1. Beside "Kossel cone": which vector lies on it

A point source sends X-rays of one wavelength λ in all directions through a crystal. The premises are elastic kinematic scattering, a refractive index of 1, a homogeneous lattice, and lines of zero width recorded as directions. Wave vectors have length 1/λ and reciprocal vectors carry no factor 2π, so in a cubic crystal of lattice parameter a the node (h, k, l) has g = (h, k, l)/a.

A ray with wave vector K is reflected by g when |K + g| = |K|. Let c = −K be the vector from the origin to the centre of the Ewald sphere. The condition becomes

2 c·g = g²,  |c| = 1/λ.  (1)

The first equation describes the plane that bisects the segment from 0 to g at right angles. For λg < 2 this plane cuts the sphere |c| = 1/λ in a circle. The angle α between c and g obeys cos α = λg/2 = sin θ, with θ the Bragg angle, so c runs over a cone of half-angle 90° − θ about g. The reflected ray g − c also satisfies (1) and travels on this cone; the incident ray travels on the opposite cone, about −g. The trace of the cone on the sphere of directions is the Kossel line of g. A longer wavelength narrows the cone, and a larger cubic cell widens it.

2. Beside "three lines meet": why this fixes λ/a

For three non-coplanar nodes the equations 2 c·gᵢ = gᵢ² have one solution,

c₀ = [g₁² (g₂ × g₃) + g₂² (g₃ × g₁) + g₃² (g₁ × g₂)] / [2 g₁·(g₂ × g₃)],  (2)

as scalar multiplication by each gᵢ confirms. Each equation says |c₀ − gᵢ| = |c₀|. Thus c₀ is the centre of the sphere through the corners of the tetrahedron 0, g₁, g₂, g₃, and R = |c₀| is its circumradius. The wavelength has not entered so far. The three lines share a point if and only if λR = 1, that is, if the circumsphere is an Ewald sphere. In a cubic crystal aR is a pure number set by the indices, and the coincidence gives a/λ = aR without the measurement of any angle.

3. The pattern that is to be changed

Take a model crystal with the diamond structure and identical spherical atoms. Its structure factor is nonzero when h, k, l are all odd, or all even with a sum divisible by 4. The following five nodes therefore give lines, numbered 1 to 5:

a g₁ = (2, 2, 0),  a g₂ = (1, −1, 3),  a g₃ = (−1, 1, 3),
a g₄ = (3, 1, 3),  a g₅ = (1, 3, 3).

With a c₀ = (u, v, w), the first three give u + v = 2, u − v + 3w = 11/2 and −u + v + 3w = 11/2. Hence

a c₀ = (1, 1, 11/6),  a/λ = √193/6 = 2.31541.  (3)

This point also satisfies the plane equations of g₄ and g₅, so all five lines meet there. An assumed wavelength λ₀ = 0.154 nm stands for Cu Kα radiation. The model crystal is given the lattice parameter that produces the coincidence, a₀ = 0.356573 nm. Every change below starts from this coincidence, and the results are those of the model.

4. Beside "near coincidence": a gap with a sign

To include strain, let the cell have edges a∥, a∥, a⊥ along x, y, z. The mirror plane containing [001] and [110] contains g₁ and exchanges g₂ with g₃, so lines 2 and 3 cross in that plane. Measure the angle ψ in it from [001] towards [110]. By (1), line 1 passes through the plane at ψ₁, and lines 2 and 3 cross at ψ₂, where

sin ψ₁ = λX,  X = √2/a∥,
cos ψ₂ = λZ,  Z = 3/(2a⊥) + a⊥/(3a∥²).

Here X and Z are the components of c₀ along [110] and [001], so R² = X² + Z². For λX < 1 and λZ < 1 define the gap

Δ = ψ₂ − ψ₁ = arccos(λZ) − arcsin(λX).  (4)

A positive Δ puts the crossing of lines 2 and 3 inside cone 1. It requires cos ψ₂ < cos ψ₁, which is λ²Z² < 1 − λ²X². This gives a rule for the sign: the gap is positive when λR < 1 and negative when λR > 1.

At coincidence both angles equal ψ₀, with tan ψ₀ = 6√2/11, or ψ₀ = 37.6°. Small changes give δψ₁ = tan ψ₀ δln(λX) and δψ₂ = −cot ψ₀ δln(λZ). Since δln R = sin²ψ₀ δln X + cos²ψ₀ δln Z, to first order

Δ = −S δln(λR),  S = tan ψ₀ + cot ψ₀ = 193/(66√2) = 2.068.

Write a∥ = a₀(1 + ε∥) and a⊥ = a₀(1 + ε⊥), with extension positive. Then δln X = −ε∥ and δln Z = −(4ε∥ + 7ε⊥)/11. With sin²ψ₀ = 72/193 and cos²ψ₀ = 121/193 the first-order response is

Δ = S [(116 ε∥ + 77 ε⊥)/193 − δλ/λ₀].  (5)

The two strain weights add up to 1, so equal fractional increases of the whole cell and of the wavelength leave the lines in place.

5. What if the wavelength is longer?

Let the source emit a second wavelength, longer by the assumed fraction 0.0025. The tetrahedron is unchanged while λ grows, so λR exceeds 1 and the gap must be negative. Cone 1 contracts towards [110], and the crossing of lines 2 and 3 retreats towards [001]. The two motions are opposite and add, giving a gap in radians of about twice the fractional change.

Equation (5) gives Δ = −5.169 mrad, and the unexpanded geometry (4) gives −5.178 mrad. Where the first wavelength draws a point, the second draws a small triangle.

6. What if the crystal is warmed?

A cell that expands has a smaller reciprocal tetrahedron. The circumradius falls and the gap must be positive, opposite in sign to the effect of a longer wavelength.

Use the compiled linear expansion coefficient of diamond, 0.4 ppm/K at 200 K (Kaye and Laby), and hold it constant while the crystal goes from coincidence at 190 K to 210 K. Then ε∥ = ε⊥ = 8.0 × 10⁻⁶. Equation (5) gives Δ = 0.0165 mrad, and (4) gives 0.0165 mrad.

7. What if hydrostatic pressure is applied?

Compression enlarges the reciprocal tetrahedron without changing its shape, so the gap must be negative. Take linear elasticity with the compiled constants of diamond, C₁₁ = 1079 GPa and C₁₂ = 124 GPa (Ioffe Institute, 300 K). A pressure P gives ε∥ = ε⊥ = −P/(C₁₁ + 2C₁₂).

For P = 1 GPa the strain is −7.54 × 10⁻⁴. Equation (5) gives Δ = −1.558 mrad, and (4) gives −1.560 mrad. A wavelength shortened by the same fraction as the cell closes the gap again.

8. What if the crystal is a stretched (001) layer?

Let the layer have equal strains ε∥ along x and y and a free surface. Zero normal stress means 2C₁₂ε∥ + C₁₁ε⊥ = 0, so ε⊥ = −rε∥ with r = 2C₁₂/C₁₁. Two effects now compete: stretching in the plane lowers R, and contraction along the normal raises it. The in-plane strain has the larger weight in (5), and for diamond it is also the larger strain, since r = 0.230. Tension must therefore give a positive gap, smaller than that of an equal isotropic expansion. To first order,

Δ = S f ε∥,  f = (116 − 77r)/193.  (6)

Here f = 0.509, about one half. For an imposed ε∥ = 0.001, equation (6) gives Δ = 1.053 mrad, and (4) gives 1.051 mrad. A reader who took the layer to be cubic would infer a fractional change fε∥ of the lattice parameter, which is neither ε∥ nor ε⊥. One gap supplies one combination of the cell edges.

9. What if the layer has the stiffness of copper?

The five nodes are also allowed in a face-centred cubic crystal with one atom per lattice point, and (3) contains no property of the material. Take such a model layer with its wavelength matched to (3), and give it the compiled constants of copper, C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa (Blaschke, room temperature).

By (6) the response vanishes at r = 116/77 = 1.51 and reverses beyond it. These constants give r = 1.44, just below that value. The gap should stay positive but fall by more than a factor of ten.

The calculation gives f = 0.0264. At the same in-plane strain, (6) gives Δ = 0.0546 mrad and (4) gives 0.0497 mrad. The relative difference between the two is larger than for diamond because the first-order terms nearly cancel. A nearly closed triangle is therefore no proof of an unstrained cell.

10. What if another crossing is read?

Return to the cubic cell and replace line 1 by the crossing of lines 4 and 5, which also lies in the mirror plane, at an angle ψ₃. Both nodes project onto that plane as a vector of length √17/a at an angle β, with tan β = 2√2/3. Equation (1) gives

cos(β − ψ₃) = 19λ/(2√17 a).

At coincidence β − ψ₀ is 5.67°. A cosine is flat at small angles, so a small change of λ/a requires a large change of ψ₃. The gap Δ′ = ψ₂ − ψ₃ should have the sign of Δ and be larger.

Since cot(β − ψ₀) = 57/(4√2), to first order

Δ′ = −[11/(6√2) + 57/(4√2)] δln(λ/a) = (11/2) Δ.

The warming of comment 6 now gives 0.0910 mrad, against 0.0909 mrad from the unexpanded angles. The gain comes with a limited range: lines 4 and 5 cease to cross when the cosine would exceed 1, which happens once λ/a has risen by 0.49 %.

Replacing line 1 by the crossing of lines 4 and 5 trades range for gain, as the plot of both gaps against the fractional change of λ/a shows, with the cell kept cubic. The gap Δ is practically straight over the whole interval, while Δ′ passes through zero with 11/2 times its slope. Away from coincidence Δ′ falls below its first-order line, and it steepens sharply as the change approaches 0.49 %, where lines 4 and 5 only touch.

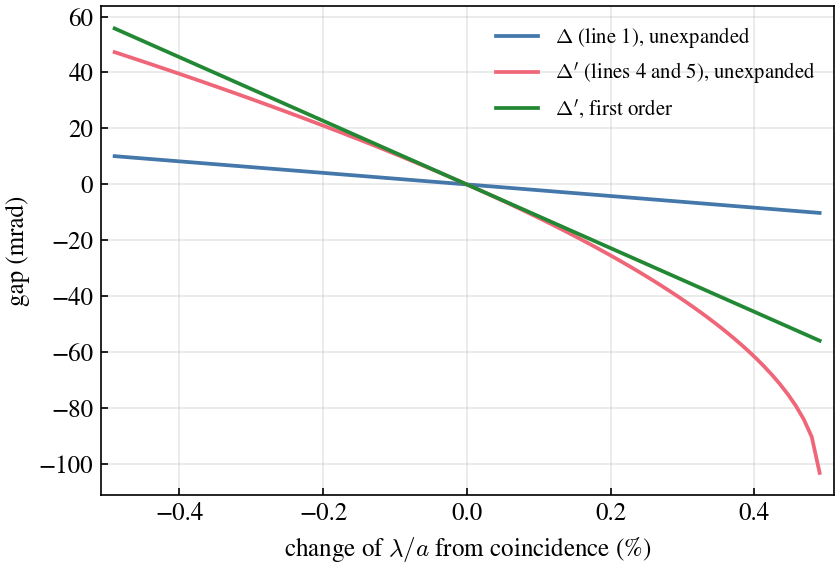

11. What if the three nodes are coplanar with the origin?

The denominator of (2) then vanishes. The planes belonging to non-parallel g₁ and g₂ intersect in a straight line, normal to the plane of the nodes and passing through the centre of the circle through 0, g₁ and g₂. For a third node g = m g₁ + n g₂, the equation 2 c·g = g² reduces on this line to

m g₁² + n g₂² = g².  (7)

Neither c nor λ appears. Condition (7) says that g lies on the same circle, which passes through the origin. If it fails, the three lines meet at no wavelength. If it holds and the circle has radius ρ, the straight line pierces the sphere |c| = 1/λ twice for every λ < 1/ρ. Such a coincidence survives a change of wavelength, and its occurrence does not fix λ/a.

Lines 1, 2 and 4 are an example. Here g₄ = g₁ + g₂, and (7) becomes g₁·g₂ = 0, which holds: the four nodes form a rectangle with ρ = g₄/2. A longer wavelength should move the triple point towards the plane of the rectangle without opening it. Its elevation χ above that plane obeys cos χ = λρ = sin θ₄, with θ₄ the Bragg angle of g₄. Hence δχ = −tan θ₄ δλ/λ₀, where tan θ₄ = √(171/22) at the starting point. The second wavelength of comment 5 moves the point by −6.97 mrad to first order, and by −7.04 mrad without expansion.

12. What opens the coplanar coincidence?

For an orthogonal cell with edges a₁, a₂, a₃ along x, y, z,

g₁·g₂ = 2(1/a₁² − 1/a₂²).

The warming, pressure and layer strain above all keep a₁ = a₂ and preserve the rectangle. A tensile stress σ along [100] makes a₁ > a₂ and the angle between g₁ and g₂ obtuse. The node g₄ is then shorter than the diagonal of a rectangle with the same sides. Its cone is too wide for the coincidence, so the crossing of lines 1 and 2 must fall inside it.

At that crossing 2 c·g₄ = g₁² + g₂². Its angle from g₄ minus the half-angle of cone 4 is therefore

η = arccos[λ(g₁² + g₂²)/(2g₄)] − arccos(λg₄/2),  (8)

which is negative inside the cone. To first order, with strains ε₁, ε₂, ε₃ along the axes,

η = tan θ₄ · 2 g₁·g₂/g₄² = −(8/19) tan θ₄ (ε₁ − ε₂).

Hooke's law gives ε₁ = σ(C₁₁ + C₁₂)/D and ε₂ = ε₃ = −σC₁₂/D, with D = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂), so ε₁ − ε₂ = σ/(C₁₁ − C₁₂). With the constants of diamond and σ = 1 GPa, the first-order result is η = −1.229 mrad, and (8) gives −1.226 mrad.

The two kinds of triple thus separate two kinds of change. Lines 1, 2 and 3 open when the scale of the cell changes relative to the wavelength. Lines 1, 2 and 4 stay together under that change and open when the x and y edges become unequal.